\section*{Problem: attachment of gold colloids to the wall of an alumina pore}

A dilute suspension of gold spheres of radius $a$ in an aqueous 1:1 electrolyte flows through a cylindrical alumina pore. Let $h$ be the gap between a sphere and the wall. The model interaction energy, which vanishes at large gap, is the sum of a screened double-layer repulsion and a nonretarded van der Waals attraction:
\begin{equation}
U(h)=B\,e^{-\kappa h}-\frac{Aa}{6h},\qquad
B=4\pi\varepsilon_r\varepsilon_0\,a\,\psi_p\psi_w,\qquad
\kappa^2=\frac{2N_Aq^2c_s}{\varepsilon_r\varepsilon_0k_BT}.
\label{eq:U}
\end{equation}
SI units are used; $q$ is the elementary charge and $c_s$ the molar salt concentration.

The given conditions are $T=300$ K, $a=50$ nm and $c_s=1\ \mathrm{mol/m^3}$. The pore has radius $R=2\ \mu\mathrm{m}$ and length $L=2$ mm, and the mean flow velocity is $u=0.1$ mm/s.

The following parameters are assumed, so the results describe the model and are not measured properties of gold or alumina:
\begin{itemize}
\item surface potentials $\psi_p=-20$ mV (particle) and $\psi_w=-20$ mV (wall), independent of $c_s$;
\item Hamaker constant $A=3 \times 10^{-20}$ J;
\item relative permittivity $\varepsilon_r=80$ and viscosity $\eta=0.001$ Pa\,s of the liquid;
\item a wall layer extending from the contact gap $h_0=0.3$ nm to $\delta=100$ nm;
\item a constant diffusivity $D=fD_0$ in this layer, with $f=0.1$ and the Stokes--Einstein value $D_0=k_BT/(6\pi\eta a)$ in the pore core.
\end{itemize}

Treat the wall layer as flat, with steady transport normal to the wall. The particles do not interact with each other, and attached particles do not change $U$. The wall absorbs perfectly, so the number density obeys $n(h_0)=0$. The outer edge of the layer is in equilibrium with the core, of density $n_b$, so that $n(\delta)=n_b\exp[-U(\delta)/k_BT]$.

\begin{enumerate}
\item[(a)] The attachment velocity $k_a$ is defined by the flux $j=k_an_b$ toward the wall. Derive $k_a$ for a high, narrow maximum of $U$ with height $W$ and curvature $K=-U''$.
\item[(b)] Find the position, height and curvature of the barrier.
\item[(c)] Evaluate $k_a$ and compare it with a numerical integration over the full potential.
\item[(d)] Derive $dW/d\ln c_s$, and find $k_a$ at $c_s=2\ \mathrm{mol/m^3}$.
\item[(e)] For both salt concentrations, find the fraction of particles that the pore removes. Take $n_b$ as uniform over each cross-section, omit axial diffusion, and treat $a+\delta$ as small compared with $R$.
\end{enumerate}

\section*{Solution}

\subsection*{(a) The barrier law}

By the Einstein relation the mobility is $D/k_BT$, so the force $-U'$ gives a drift velocity $-DU'/k_BT$ along $h$. The flux $j$, counted positive toward the wall, is the sum of diffusion and drift with the sign reversed:
\begin{equation}
j=D\left(\frac{dn}{dh}+\frac{n}{k_BT}\frac{dU}{dh}\right)
=D\,e^{-U/k_BT}\frac{d}{dh}\left(n\,e^{U/k_BT}\right).
\end{equation}
In the steady state $j$ does not depend on $h$. Multiply by $e^{U/k_BT}/D$ and integrate across the layer. The product $n\,e^{U/k_BT}$ is zero at $h_0$ and equals $n_b$ at $\delta$, hence
\begin{equation}
\frac{j}{D}\int_{h_0}^{\delta}e^{U/k_BT}\,dh=n_b,
\qquad
k_a=\frac{D}{\displaystyle\int_{h_0}^{\delta}e^{U(h)/k_BT}\,dh}.
\label{eq:full}
\end{equation}

Let the maximum lie at $h_*$, with $W=U(h_*)$ measured from the core level and $K=-U''(h_*)>0$. To second order,
\begin{equation}
\frac{U(h)}{k_BT}\simeq\frac{W}{k_BT}-\frac{(h-h_*)^2}{2\sigma^2},
\qquad
\sigma=\sqrt{\frac{k_BT}{K}}.
\end{equation}
Laplace's method rests on three premises here. The barrier is high, $W\gg k_BT$, so that the neighbourhood of $h_*$ dominates the integral. It is narrow, so that the parabola represents $U$ over the thermal width $\sigma$. Both ends of the layer lie several $\sigma$ from $h_*$, so that the limits may be moved to infinity. Then
\begin{equation}
\int_{h_0}^{\delta}e^{U/k_BT}\,dh\simeq e^{W/k_BT}\int_{-\infty}^{\infty}e^{-y^2/2\sigma^2}\,dy
=\sqrt{2\pi}\,\sigma\,e^{W/k_BT},
\end{equation}
and Eq.~\eqref{eq:full} becomes
\begin{equation}
\boxed{\,k_a=D\sqrt{\frac{K}{2\pi k_BT}}\;\exp\left(-\frac{W}{k_BT}\right)\,}
\label{eq:law}
\end{equation}
With $K$ in $\mathrm{J/m^2}$ the square root has the unit $\mathrm{m^{-1}}$, and $k_a$ has the unit m/s.

\subsection*{(b) Position, height and curvature}

Introduce $x=\kappa h$ and $\lambda=Aa\kappa/(6B)$. Equation~\eqref{eq:U} then reads $U=B(e^{-x}-\lambda/x)$, and $U'=0$ requires
\begin{equation}
x^2e^{-x}=\lambda .
\label{eq:root}
\end{equation}
The left side rises from zero to $4/e^2$ at $x=2$ and then falls back toward zero. For $\lambda<4/e^2$ there are therefore two roots, one on each side of $x=2$. At either root,
\begin{equation}
U=Be^{-x}(1-x),\qquad
U''=\kappa^2B\left(e^{-x}-\frac{2\lambda}{x^3}\right)=\kappa^2Be^{-x}\left(1-\frac{2}{x}\right).
\end{equation}
The larger root is a minimum with $U<0$. The smaller root $x_*$ is the maximum, with
\begin{equation}
W=Be^{-x_*}(1-x_*),\qquad
K=\kappa^2Be^{-x_*}\left(\frac{2}{x_*}-1\right).
\label{eq:WK}
\end{equation}

The data give $k_BT=4.14 \times 10^{-21}$ J, $\kappa^{-1}=9.74$ nm, $B=1.78 \times 10^{-19}$ J and $\lambda=0.1442$. Solving Eq.~\eqref{eq:root} numerically gives $x_*=0.4835$, so that
\begin{equation}
\begin{aligned}
h_*&=x_*/\kappa=4.71\ \mathrm{nm},\\
W&=5.67 \times 10^{-20}\ \mathrm{J}=13.69\,k_BT,\\
K&=0.00363\ \mathrm{J/m^2}.
\end{aligned}
\end{equation}
The thermal width is $\sigma=1.07$ nm. The absorbing boundary lies $4.1\,\sigma$ from the maximum, and the outer edge lies $89\,\sigma$ from it.

\subsection*{(c) Attachment velocity}

The diffusivities are
\begin{equation}
D_0=\frac{k_BT}{6\pi\eta a}=4.39 \times 10^{-12}\ \mathrm{m^2/s},\qquad
D=fD_0=4.39 \times 10^{-13}\ \mathrm{m^2/s}.
\end{equation}
Inserting the three factors into Eq.~\eqref{eq:law} gives
\begin{equation}
\begin{aligned}
k_a&=\left(4.39 \times 10^{-13}\ \mathrm{m^2/s}\right)\left(3.73 \times 10^{8}\ \mathrm{m^{-1}}\right)\left(1.14 \times 10^{-6}\right)\\
&=0.186\ \mathrm{nm/s}.
\end{aligned}
\end{equation}
Numerical integration of Eq.~\eqref{eq:full} with the full potential \eqref{eq:U} gives $0.176$ nm/s. The barrier law exceeds this value by $6.0$\,\%.

\subsection*{(d) Effect of the salt concentration}

At fixed surface potentials $B$ is constant and $\lambda\propto\kappa\propto c_s^{1/2}$. Since $U$ is stationary at $x_*$, the shift of the maximum does not contribute to the first derivative of $W$, and $dW/d\lambda=-B/x_*$. With $d\lambda/d\ln c_s=\lambda/2$,
\begin{equation}
\frac{dW}{d\ln c_s}=-\frac{B\lambda}{2x_*}=-\frac{Aa}{12h_*}.
\end{equation}
The derivative is negative, so added salt lowers the barrier. At the first concentration it equals $-6.41\,k_BT$.

Repeating the steps of (b) and (c) at the second concentration gives the last column of the table.

\begin{center}
\begin{tabular}{lcc}
\hline
$c_s$ ($\mathrm{mol/m^3}$) & 1 & 2 \\
\hline
$\kappa^{-1}$ (nm) & $9.74$ & $6.89$ \\
$\lambda$ & $0.1442$ & $0.2039$ \\
$x_*$ & $0.4835$ & $0.6137$ \\
$h_*$ (nm) & $4.71$ & $4.23$ \\
$W/k_BT$ & $13.69$ & $8.99$ \\
$K$ ($\mathrm{J/m^2}$) & $0.00363$ & $0.00459$ \\
$\sigma$ (nm) & $1.07$ & $0.950$ \\
$k_a$ from Eq.~\eqref{eq:law} (nm/s) & $0.186$ & $23.0$ \\
$k_a$ from Eq.~\eqref{eq:full} (nm/s) & $0.176$ & $21.4$ \\
\hline
\end{tabular}
\end{center}

At the second concentration the barrier law exceeds the numerical value by $7.8$\,\%. With indices 1 and 2 for the two concentrations, Eq.~\eqref{eq:law} gives
\begin{equation}
\frac{k_{a,2}}{k_{a,1}}=\sqrt{\frac{K_2}{K_1}}\,\exp\left(\frac{W_1-W_2}{k_BT}\right)
=1.12\times 110=123.
\end{equation}
Most of the increase therefore comes from the lower barrier height.

Repeating the steps of (b) and (c) over a range of $c_s$, with $T=300$ K, $a=50$ nm and all assumed parameters held fixed, gives the plotted $k_a$ from the barrier law \eqref{eq:law} and from the full integral \eqref{eq:full}. The attachment velocity rises by several orders of magnitude as added salt lowers the barrier. The barrier law follows this rise and stays slightly above the numerical result, by 6.0\,\% at $c_s=1\ \mathrm{mol/m^3}$ and by 7.8\,\% at $c_s=2\ \mathrm{mol/m^3}$.

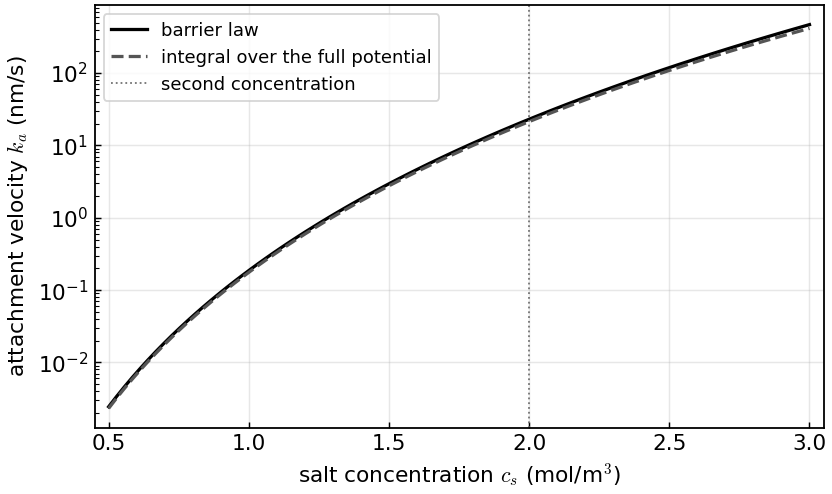

\subsection*{(e) Removal in the pore}

Let $z$ be the distance along the pore. The flow carries $\pi R^2u\,n_b$ particles per unit time through a cross-section, and the wall takes up $2\pi Rk_an_b$ per unit time and length. The steady balance is
\begin{equation}
\pi R^2u\,\frac{dn_b}{dz}=-2\pi R\,k_a\,n_b .
\end{equation}
Integrating from the inlet to the outlet gives the removed fraction
\begin{equation}
E=1-\frac{n_b(L)}{n_b(0)}=1-\exp\left(-\frac{2k_aL}{Ru}\right).
\end{equation}

In the model pore, radial diffusion is fast compared with both passage and attachment. The radial diffusion time $R^2/D_0=0.910$ s is less than a tenth of the residence time $L/u=20$ s. The ratio of the attachment velocity to the radial diffusion velocity is $k_aR/D_0=0.010$ at the higher salt concentration, and it is smaller at the lower one.

With $k_a$ from Eq.~\eqref{eq:law}, the exponents $2k_aL/(Ru)$ are $0.00373$ and $0.460$. The model pore thus removes
\begin{equation}
\begin{aligned}
E&=0.372\,\% &&\text{at } c_s=1\ \mathrm{mol/m^3},\\
E&=36.9\,\% &&\text{at } c_s=2\ \mathrm{mol/m^3}.
\end{aligned}
\end{equation}